# Vibropendulous rectification: the assumption of static response

**Result.** A force-balanced pendulum has first moment $ml$ and closed-loop stiffness $K$. Its case vibrates sinusoidally with acceleration amplitude $A$, in the plane of the input axis and the pendulum axis, at angle $\varphi$ from the input axis. If the deflection follows the acceleration statically, the instrument indicates the steady acceleration

$$b_0=\frac{ml}{K}\,\frac{A^2}{4}\,\sin 2\varphi .$$

**Assumption examined.** Static response means that inertia and damping torques are left out of the oscillating deflection.

**Correction.** With moment of inertia $J$ about the hinge, total damping coefficient $C$ and angular frequency $\omega$ of the vibration,

$$b=b_0\left[1+\left(\frac{J}{K}-\frac{C^2}{K^2}\right)\omega^2+O(\omega^4)\right].$$

With $\omega_0=\sqrt{K/J}$, $r=\omega/\omega_0$ and $\zeta=C/(2\sqrt{KJ})$, the first relative correction is

$$\delta_1=(1-4\zeta^2)\,r^2 .$$

**Size.** For the model loop specified below, vibrated at 200 Hz, $\delta_1$ is −3.32 %. The angle of greatest bias stays at $\varphi=\pi/4$.

## Conventions and premises

The unit vector $\mathbf p$ points from the hinge to the centre of mass at rest. The unit vector $\mathbf i$ is the input axis, perpendicular to $\mathbf p$ and to the hinge line. The deflection $\theta$ is positive when the mass moves toward $+\mathbf i$. The case translates without rotating, and its acceleration has the components

$$a_i=A\cos\varphi\cos\omega t,\qquad a_p=A\sin\varphi\cos\omega t .$$

There is no steady acceleration and no gravity in the model. The pendulum is rigid. The servo applies the torque $-k_p\theta-k_d\dot\theta$ without delay, the hinge has stiffness $k_h$, and the gas has damping coefficient $c$. Hence

$$K=k_h+k_p,\qquad C=c+k_d .$$

Both are positive constants. Averages $\langle\cdot\rangle$ run over one period of the steady oscillation that vanishes with $A$.

## Proof of the bias

In the frame of the case, the inertial force $-m(a_i\mathbf i+a_p\mathbf p)$ acts at the centre of mass $l(\mathbf p\cos\theta+\mathbf i\sin\theta)$. Its torque along $\theta$ gives

$$J\ddot\theta+C\dot\theta+K\theta=-ml\,(a_i\cos\theta-a_p\sin\theta).$$

A small constant acceleration $a$ along $\mathbf i$ produces $\theta=-mla/K$ and the servo torque $k_p\,mla/K$. This fixes the scale factor. Since $\langle\dot\theta\rangle=0$, a mean deflection $\langle\theta\rangle$ is therefore read as the acceleration $-K\langle\theta\rangle/(ml)$. Averaging the equation of motion removes the terms in $\dot\theta$ and $\ddot\theta$, so that

$$b=\langle a_i\cos\theta-a_p\sin\theta\rangle .$$

Let $\theta_1$ be the part of $\theta$ linear in $A$. Because $\langle a_i\rangle=0$, the lowest order is

$$b=-\langle a_p\theta_1\rangle+O(A^4).$$

There is no term in $A^3$: changing the sign of $A$ is the same as shifting time by half a period, which leaves the mean unchanged.

## Where the assumption enters

Up to this point nothing has been assumed about the frequency. The linear part obeys

$$J\ddot\theta_1+C\dot\theta_1+K\theta_1=-ml\,a_i .$$

Static response replaces this differential equation by $K\theta_1=-ml\,a_i$. Then

$$b_0=\frac{ml}{K}\langle a_pa_i\rangle
=\frac{ml}{K}A^2\sin\varphi\cos\varphi\,\langle\cos^2\omega t\rangle
=\frac{ml}{K}\frac{A^2}{4}\sin2\varphi .$$

The assumption thus acts on the oscillating deflection alone. The mean torque balance holds with or without it.

## The first correction

Solve the linear equation by successive substitution, keeping two time derivatives:

$$\theta_1=-\frac{ml}{K}\left[a_i-\frac{C}{K}\dot a_i-\left(\frac{J}{K}-\frac{C^2}{K^2}\right)\ddot a_i+\dots\right].$$

The term $C^2/K^2$ arises because the damping torque acts on a deflection that damping has already changed. Insert the series into $-\langle a_p\theta_1\rangle$. The two components of the vibration are in phase, so $a_p$ is proportional to $a_i$ and $\langle a_p\dot a_i\rangle=0$. The correction linear in $\omega$ vanishes. For the next term, $\ddot a_i=-\omega^2a_i$, which gives

$$\delta_1=\left(\frac{J}{K}-\frac{C^2}{K^2}\right)\omega^2=(1-4\zeta^2)r^2 .$$

The complete linear response gives the factor to all orders in $r$. Its steady solution is

$$\theta_1=-\frac{ml}{K}A\cos\varphi\;
\frac{(1-r^2)\cos\omega t+2\zeta r\sin\omega t}{(1-r^2)^2+4\zeta^2r^2}.$$

The sine term averages to zero against $a_p$. Therefore $b=b_0F$, with

$$F=\frac{1-r^2}{(1-r^2)^2+4\zeta^2r^2}
=1+(1-4\zeta^2)r^2+(1-12\zeta^2+16\zeta^4)r^4+\dots$$

Since $F$ does not contain $\varphi$, the dependence on direction remains $\sin2\varphi$. The factor is positive for $r<1$, zero at $r=1$ and negative for $r>1$.

### Amplitude and phase parts

The factor is the product of the relative deflection amplitude $H$ and the cosine of the phase lag $\psi$ behind the static response. With $D=(1-r^2)^2+4\zeta^2r^2$,

$$H=\frac1{\sqrt D}=1+(1-2\zeta^2)r^2+\dots,\qquad
\cos\psi=\frac{1-r^2}{\sqrt D}=1-2\zeta^2r^2+\dots$$

To order $r^2$, damping lowers the factor $F$ twice by the same amount: once by reducing the deflection and once by turning it out of phase with $a_p$. A flat amplitude response therefore does not imply a frequency-independent bias. At $\zeta=1/\sqrt2$ the quadratic term of $H$ vanishes, while $\delta_1=-r^2$.

## Size in the force-balanced pendulum

The model is a uniform thin plate hinged along one edge, with assumed mass 10⁻⁶ kg and assumed distance 1 mm from hinge to centre of mass. The plate has length $2l$, so

$$J=\frac{m}{2l}\int_0^{2l}y^2\,dy=\frac43ml^2 .$$

The other parameters are also assumed:

- hinge stiffness $k_h$ = 5 × 10⁻⁷ N m per radian;
- servo stiffness $k_p$ = 5 × 10⁻⁵ N m per radian;
- gas damping $c$ = 10⁻⁹ N m s per radian;
- servo rate gain $k_d$ = 10⁻⁸ N m s per radian.

They give a closed-loop natural frequency $\omega_0/2\pi$ of 979 Hz and a damping ratio $\zeta$ of 0.670.

The vibration has amplitude $A$ = 100 m/s², frequency 200 Hz and direction $\varphi=\pi/4$. The results are:

- static bias $b_0$: 49.5 mm/s²;
- first correction $b_0\delta_1$: −1.65 mm/s², or −3.32 % of $b_0$;
- bias with the complete factor $F$: 47.8 mm/s², a change of −3.52 % from $b_0$.

The first correction splits into an amplitude part of 0.423 % and a phase part of −3.75 %. The two parts have opposite signs and the phase part has the larger magnitude, so correcting $b_0$ for the deflection amplitude alone would change it in the wrong direction.

The complete factor $F$ falls through zero at the closed-loop natural frequency, where the deflection amplitude $H$ is still 0.746 of its static value. Both are plotted against the vibration frequency, together with the first-order form $1+\delta_1$, for the stiffness and damping of the model loop ($\zeta$ = 0.670). The first-order form follows $F$ at low frequency but is still positive where $F$ vanishes.

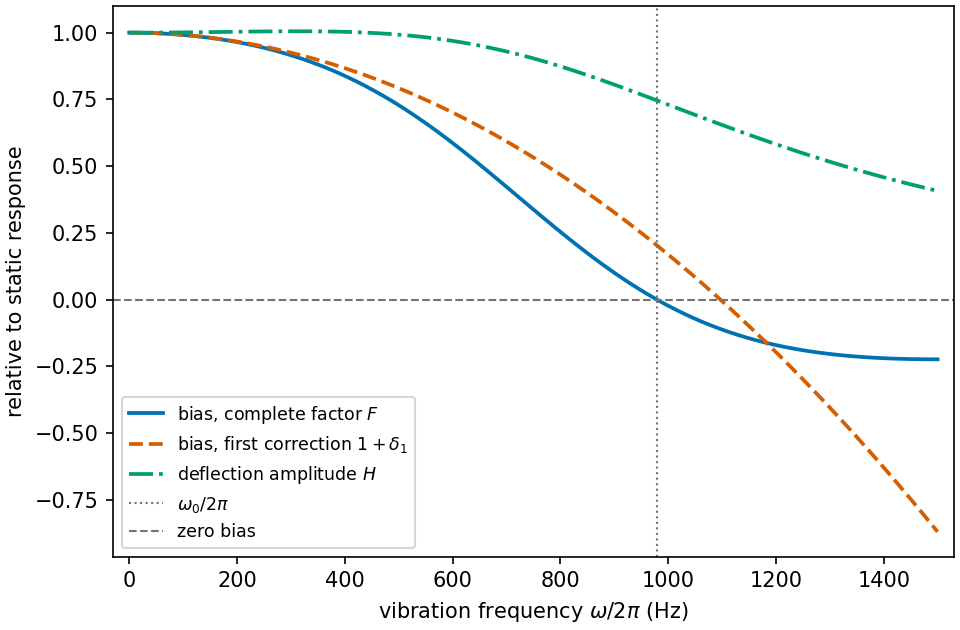

At fixed acceleration amplitude, the relative changes of the bias are as follows.

| Frequency (Hz) | First correction (%) | Complete factor, $F-1$ (%) |
|---:|---:|---:|
| 50 | −0.208 | −0.208 |
| 100 | −0.831 | −0.843 |
| 200 | −3.32 | −3.52 |
| 400 | −13.3 | −16.2 |

The magnitude of the first correction reaches a chosen fraction $\eta$ at

$$f_\eta=\frac{\omega_0}{2\pi}\sqrt{\frac{\eta}{|1-4\zeta^2|}},\qquad \zeta\ne\tfrac12 .$$

For $\eta$ = 1 %, this frequency is 110 Hz.

## What the servo changes

**Rate gain.** Setting $k_d=0$ while keeping $K$ leaves the static bias unchanged. The damping ratio falls to 0.0609, and the first correction at 200 Hz becomes 4.11 %. Its sign is reversed, because the inertia term now exceeds the damping term.

**Position gain.** With $C$ fixed, the first correction vanishes when $JK=C^2$, that is, at

$$K_*=\frac{C^2}{J},\qquad \zeta=\frac12 .$$

For the original rate gain, $K_*$ is 9.07 × 10⁻⁵ N m per radian. At this damping ratio the complete factor leaves

$$F-1=-\frac{r^4}{1-r^2+r^4},$$

which at 200 Hz amounts to −0.0551 %. Here $r$ is formed with the new natural frequency $\sqrt{K_*/J}$.

**Loop open.** The hinge alone has a natural frequency of 97.5 Hz. The vibration at 200 Hz is above this frequency but below that of the closed loop. Replacing $k_h$ by $K$ therefore changes both the prefactor $ml/K$ and the frequency against which static response must be judged. With the loop open, $r>1$ and the second-order bias has the opposite sign to the static formula.

## Check of the second-order step

The replacement of $\theta$ by $\theta_1$ in $-\langle a_p\theta\rangle$ can be tested by keeping the product $a_p\theta$ in the differential equation, with $\cos\theta$ replaced by 1 and $\sin\theta$ by $\theta$. Write $\theta=\sum_n\theta_ne^{in\omega t}$ and $\varepsilon=mlA/K$. Then

$$(1-n^2r^2+2i\zeta nr)\theta_n-\frac{\varepsilon\sin\varphi}{2}(\theta_{n-1}+\theta_{n+1})
=-\frac{\varepsilon\cos\varphi}{2}(\delta_{n,1}+\delta_{n,-1}).$$

The indicated bias is $-A\theta_0/\varepsilon$. Solving the seven equations with $|n|\le3$ for the model loop gives 47.76 mm/s², against 47.76 mm/s² from $b_0F$.